## Effective conducting area of a pinched-off patch

A small region of low barrier in a contact to an n-type semiconductor passes its current through a saddle of the potential, which lies in front of the interface. The current is written as a thermionic current density at the saddle height times an effective area

$$A_{\rm eff}=\frac{4\pi\gamma kT}{9q}\left(\frac{\eta}{V_b}\right)^{2/3},\qquad \gamma=3\left(\frac{\Delta R^2}{4}\right)^{1/3},\qquad \eta=\frac{\varepsilon}{qN}.$$

The derivation fixes the position, height and lateral curvature of the saddle, and then integrates the current across it.

### Premises and conventions

The metal surface is the plane $z=0$ and the semiconductor fills $z>0$. The radial distance from the patch axis is $\rho$, and $q>0$ is the elementary charge. The function $V(\rho,z)$ is the conduction-band edge, measured from the Fermi level of the semiconductor bulk and divided by $q$. It is thus an electron energy in volts, and electrons are repelled by high $V$.

1. The donors are fully ionised with uniform density $N$, and the depletion region contains no other charge. The permittivity is $\varepsilon$. Image-force lowering and tunnelling are left out.
2. The barrier at the interface is $\Phi$ outside a disc of radius $R$ and $\Phi-\Delta$ inside it, with $\Delta>0$ (both in volts).
3. The band bending outside the patch is $V_b=\Phi-V_n-V_a$. Here $V_n$ is the distance from the bulk Fermi level to the bulk band edge, and $V_a$ is the applied voltage, positive in the forward direction.
4. The patch changes the potential but not the donor charge, and its contribution is taken to vanish far from the disc.
5. The conduction band is parabolic with isotropic mass $m^*$. Electrons arriving at the saddle from the semiconductor follow a Boltzmann distribution with the bulk Fermi level, and those arriving from the metal follow one with the metal Fermi level. An electron that has crossed does not return.
6. With $\delta$ the lowering of the saddle below the uniform barrier, the result is the leading order for $kT/q\ll\delta\ll\Delta$ and $\delta\ll V_b$. The steps below show where each inequality enters.

### Potential in front of the patch

Without the patch, Poisson's equation for the electron energy reads $V''=qN/\varepsilon=1/\eta$. With $V=V_n$ and $V'=0$ at the depletion edge $z=W$, its solution is

$$V_0(z)=V_n+V_b\left(1-\frac{z}{W}\right)^2,\qquad W=\sqrt{2\eta V_b}.$$

The width follows from $V_0''=2V_b/W^2=1/\eta$.

The patch adds a function $u(\rho,z)$. Since the donor charge is already contained in $V_0$, $u$ obeys Laplace's equation. Its boundary values are $-\Delta$ on the disc and zero on the rest of the plane. The Poisson formula for a half-space gives

$$u(\mathbf r)=-\frac{\Delta z}{2\pi}\int_{\rm disc}\frac{d^2r'}{|\mathbf r-\mathbf r'|^3}.$$

On the axis the integral is elementary:

$$u(0,z)=-\Delta z\int_0^R\frac{\rho'\,d\rho'}{(\rho'^2+z^2)^{3/2}}=-\Delta\left(1-\frac{z}{\sqrt{z^2+R^2}}\right).$$

At distances large compared with $R$, the denominator in the Poisson formula may be taken at the disc centre. The integral then becomes the disc area $\pi R^2$ divided by $(\rho^2+z^2)^{3/2}$, so that

$$u(\rho,z)\simeq-\frac{\Delta R^2 z}{2(\rho^2+z^2)^{3/2}}.$$

This is the potential of a point dipole. The patch enters it through the product $\Delta R^2$.

For $z\ll W$ the term $V_bz^2/W^2$ in $V_0$ is dropped. The potential in the region of the saddle is then

$$V(\rho,z)=V_n+V_b-\frac{2V_b}{W}z-\frac{\Delta R^2z}{2(\rho^2+z^2)^{3/2}}.\tag{1}$$

### Position and height of the saddle

The patch is pinched off when $V$ rises from the disc into the semiconductor before it falls towards the bulk. For the disc potential on the axis, the slope at $z=0$ is $\Delta/R-2V_b/W$, so the condition is

$$\frac{\Delta}{R}>\frac{2V_b}{W}.$$

On the axis, equation (1) gives

$$\frac{\partial V}{\partial z}=-\frac{2V_b}{W}+\frac{\Delta R^2}{z^3}.$$

It vanishes at

$$z_s^3=\frac{\Delta R^2W}{2V_b}=\Delta R^2\sqrt{\frac{\eta}{2V_b}}.\tag{2}$$

The second derivative along the axis is $-3\Delta R^2/z_s^4<0$, so $z_s$ is a maximum along $z$.

To find the height, use (2) in the dipole term:

$$\frac{\Delta R^2}{2z_s^2}=\frac{V_bz_s}{W}.$$

The dipole thus contributes half as much lowering as the linear term $2V_bz_s/W$. Their sum is

$$\delta=\frac{3V_bz_s}{W}=\frac{3\Delta R^2}{2z_s^2}.\tag{3}$$

Inserting $z_s$ from (2) gives

$$\delta=3\left(\frac{\Delta R^2}{2}\right)^{1/3}\left(\frac{V_b}{W}\right)^{2/3}.$$

Since $V_b/W=\sqrt{V_b/(2\eta)}$, the last factor is $(V_b/2\eta)^{1/3}$. Hence

$$\delta=3\left(\frac{\Delta R^2}{4}\right)^{1/3}\left(\frac{V_b}{\eta}\right)^{1/3}=\gamma\left(\frac{V_b}{\eta}\right)^{1/3},\qquad V_s=V_n+V_b-\delta.\tag{4}$$

Equation (3) also translates the geometrical conditions into conditions on voltages:

$$\frac{R^2}{z_s^2}=\frac{2\delta}{3\Delta},\qquad \frac{z_s}{W}=\frac{\delta}{3V_b}.$$

The dipole form needs the first ratio to be small, and the linear band bending needs the second to be small. These are the inequalities $\delta\ll\Delta$ and $\delta\ll V_b$ of premise 6.

### Lateral potential at the saddle

In the plane $z=z_s$ the dipole term is expanded for $\rho\ll z_s$:

$$-\frac{\Delta R^2z_s}{2(\rho^2+z_s^2)^{3/2}}=-\frac{\Delta R^2}{2z_s^2}\left(1-\frac{3\rho^2}{2z_s^2}+\dots\right).$$

The potential therefore rises parabolically away from the axis,

$$V(\rho,z_s)=V_s+\kappa\rho^2,\qquad \kappa=\frac{3\Delta R^2}{4z_s^4}=\frac{\delta}{2z_s^2},\tag{5}$$

where the last form uses (3). The point is a maximum along $z$ and a minimum along $\rho$, which makes it a saddle.

An electron that crosses at distance $\rho$ meets the highest value of $V$ along $z$ at that $\rho$. By symmetry $V$ depends on $\rho^2$, so this maximum lies at $z_s+O(\rho^2)$. Because $\partial V/\partial z=O(\rho^2)$ in the plane $z=z_s$, the shift changes the height by $O(\rho^4)$. The parabola (5) is thus also the height of the ridge to second order in $\rho$.

### Thermionic current density

At a point where the band edge is $V$, the electron energy above the bulk Fermi level is $qV+p^2/2m^*$. The current density carried towards the metal, with two spin states per phase-space cell $h^3$, has the magnitude

$$J=\frac{2q}{h^3}\,e^{-qV/kT}\int dp_x\,dp_y\,e^{-(p_x^2+p_y^2)/2m^*kT}\int_0^\infty dp\,\frac{p}{m^*}\,e^{-p^2/2m^*kT}.$$

Here $p$ is the magnitude of the momentum component towards the metal. The first integral is $2\pi m^*kT$ and the second is $kT$. Therefore

$$J=A^*T^2e^{-qV/kT},\qquad A^*=\frac{4\pi qm^*k^2}{h^3}.\tag{6}$$

Under forward bias the metal Fermi level lies $qV_a$ below that of the semiconductor bulk. Seen from the metal, the same band edge has height $V+V_a$, so the opposite current density is $Je^{-qV_a/kT}$. The net current density is $J(1-e^{-qV_a/kT})$ at every $\rho$, and the bias factor comes out of the lateral integral.

### Integration over the saddle

With (5) and (6), the current towards the metal is

$$I_f=A^*T^2e^{-qV_s/kT}\int_0^\infty2\pi\rho\,e^{-q\kappa\rho^2/kT}\,d\rho .$$

The effective area is defined as the factor that multiplies the current density at the saddle point. The substitution $s=\rho^2$ turns the integral into $\pi\int_0^\infty e^{-q\kappa s/kT}ds$, and so

$$A_{\rm eff}=\frac{\pi kT}{q\kappa}=\frac{4\pi kT}{3q}\frac{z_s^4}{\Delta R^2}.\tag{7}$$

From (2), $z_s^4=(\Delta R^2)^{4/3}(\eta/2V_b)^{2/3}$. This gives

$$A_{\rm eff}=\frac{4\pi kT}{3q}\left(\frac{\Delta R^2}{4}\right)^{1/3}\left(\frac{\eta}{V_b}\right)^{2/3}.$$

The first bracket with its exponent equals $\gamma/3$, so

$$\boxed{A_{\rm eff}=\frac{4\pi\gamma kT}{9q}\left(\frac{\eta}{V_b}\right)^{2/3}}\tag{8}$$

The upper limit of the integral was set to infinity although (5) holds for $\rho\ll z_s$. The share of the Gaussian integral that comes from $\rho>z_s$ is

$$e^{-q\kappa z_s^2/kT}=e^{-q\delta/2kT}.$$

The mean of $\rho^2$ under the Gaussian weight is $A_{\rm eff}/\pi$, and (5) and (7) give

$$\frac{A_{\rm eff}}{\pi z_s^2}=\frac{2kT}{q\delta}.\tag{9}$$

Both quantities are small when $kT/q\ll\delta$, which is the remaining inequality of premise 6.

With $V_s=\Phi-V_a-\delta$, the net current of the patch becomes

$$I=A_{\rm eff}A^*T^2\exp\left[-\frac{q}{kT}\left(\Phi-\gamma\left(\frac{V_b}{\eta}\right)^{1/3}\right)\right]\left(e^{qV_a/kT}-1\right).\tag{10}$$

### What sets the area

The patch enters (8) through $\Delta R^2$. Two patches with the same $\Delta R^2$ but different radii have different geometrical areas $\pi R^2$, yet the same $A_{\rm eff}$ and, by (10), the same current. At fixed $\Delta$, the effective area grows as the cube root of the geometrical area. At fixed patch parameters it is proportional to $T\,(NV_b)^{-2/3}$: a higher temperature populates more of the parabola, while a larger $NV_b$ moves the saddle towards the interface and makes the parabola steeper.

The area also depends on bias, since $dV_b=-dV_a$. For the current $I_f$ from semiconductor to metal, $\ln I_f$ contains $\ln A_{\rm eff}+q(V_a+\delta)/kT$. With $A_{\rm eff}\propto V_b^{-2/3}$ and $\delta\propto V_b^{1/3}$,

$$\frac{d\ln I_f}{dV_a}=\frac{q}{kT}\left(1-\frac{\delta}{3V_b}+\frac{2kT}{3qV_b}\right).$$

The second term comes from the saddle height and the third from the effective area.

### Illustration: a patch in a Pd/n-InP contact

Consider a model patch under a Pd contact on n-InP with $N$ = 10¹⁶ cm$^{-3}$ at $T$ = 100 K. The static dielectric constant of InP is 12.34 (compiled value at 300 K, Rakita 2019), and the model assumes the same value at the temperature used here. The assumed patch parameters are $R$ = 10 nm and $\Delta$ = 0.4 V, and the assumed band bending is $V_b$ = 0.5 V.

The doping and permittivity give $\eta$ = 6.82 × 10⁴ nm²/V and $W$ = 261 nm. The patch is pinched off, because $\Delta/R$ = 40 mV/nm exceeds $2V_b/W$ = 3.83 mV/nm. Equations (2) and (4) place the saddle at $z_s$ = 21.9 nm, with a lowering $\delta$ = 0.126 V. The thermal voltage is $kT/q$ = 8.62 mV.

Equation (8) then gives

$A_{\rm eff}$ = 206 nm²,

compared with a geometrical area $\pi R^2$ = 314 nm². The ratio of the two is 0.656.

The ratios that the derivation takes as small are $R^2/z_s^2$ = 0.209, $z_s/W$ = 0.0837 and $2kT/q\delta$ = 0.137. The effect of the first two can be calculated by keeping the finite disc and the full quadratic band bending. The saddle condition on the axis is then

$$\frac{2V_b}{W}\left(1-\frac{z}{W}\right)=\frac{\Delta R^2}{(z^2+R^2)^{3/2}}.$$

Near the axis, Laplace's equation gives $u(\rho,z)=u(0,z)-\tfrac14\rho^2\,\partial_z^2u(0,z)+\dots$. The lateral coefficient is therefore

$$\kappa=\frac{3\Delta R^2z}{4(z^2+R^2)^{5/2}},$$

and $A_{\rm eff}=\pi kT/q\kappa$ as before. The numerical root of the saddle condition yields the second column.

| Quantity | Point dipole, linear band bending | Finite disc, quadratic band bending |
|---|---|---|
| Saddle position (nm) | 21.9 | 20.1 |
| Saddle lowering (V) | 0.126 | 0.116 |
| Effective area (nm²) | 206 | 256 |

For this model patch, the area with the finite disc and quadratic band bending is 1.24 times the value from (8). In both columns the conducting area follows from the curvature of the potential at the saddle, and it is smaller than the geometrical area of the patch.

The comparison of the effective with the geometrical area is extended to other patch radii in the plot, with $\Delta$ = 0.4 V, $V_b$ = 0.5 V, $N$ = 10¹⁶ cm$^{-3}$ and $T$ = 100 K held fixed. The effective area grows more slowly with $R$ than $\pi R^2$, so that it is the larger of the two for small patches and the smaller for large ones. The area with the finite disc and quadratic band bending lies above the value from (8), and the ratio of the two increases with $R$.

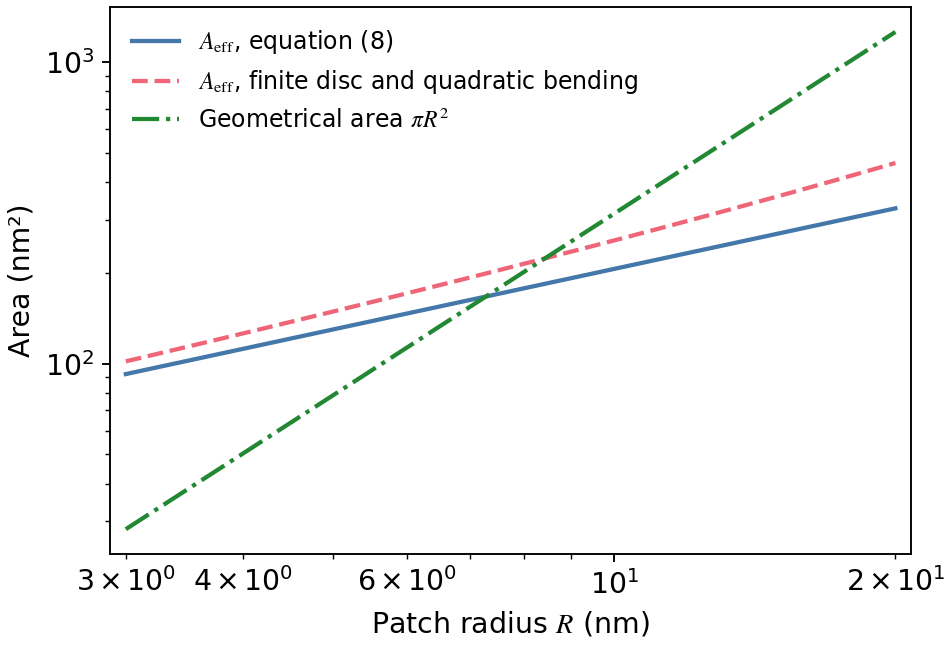

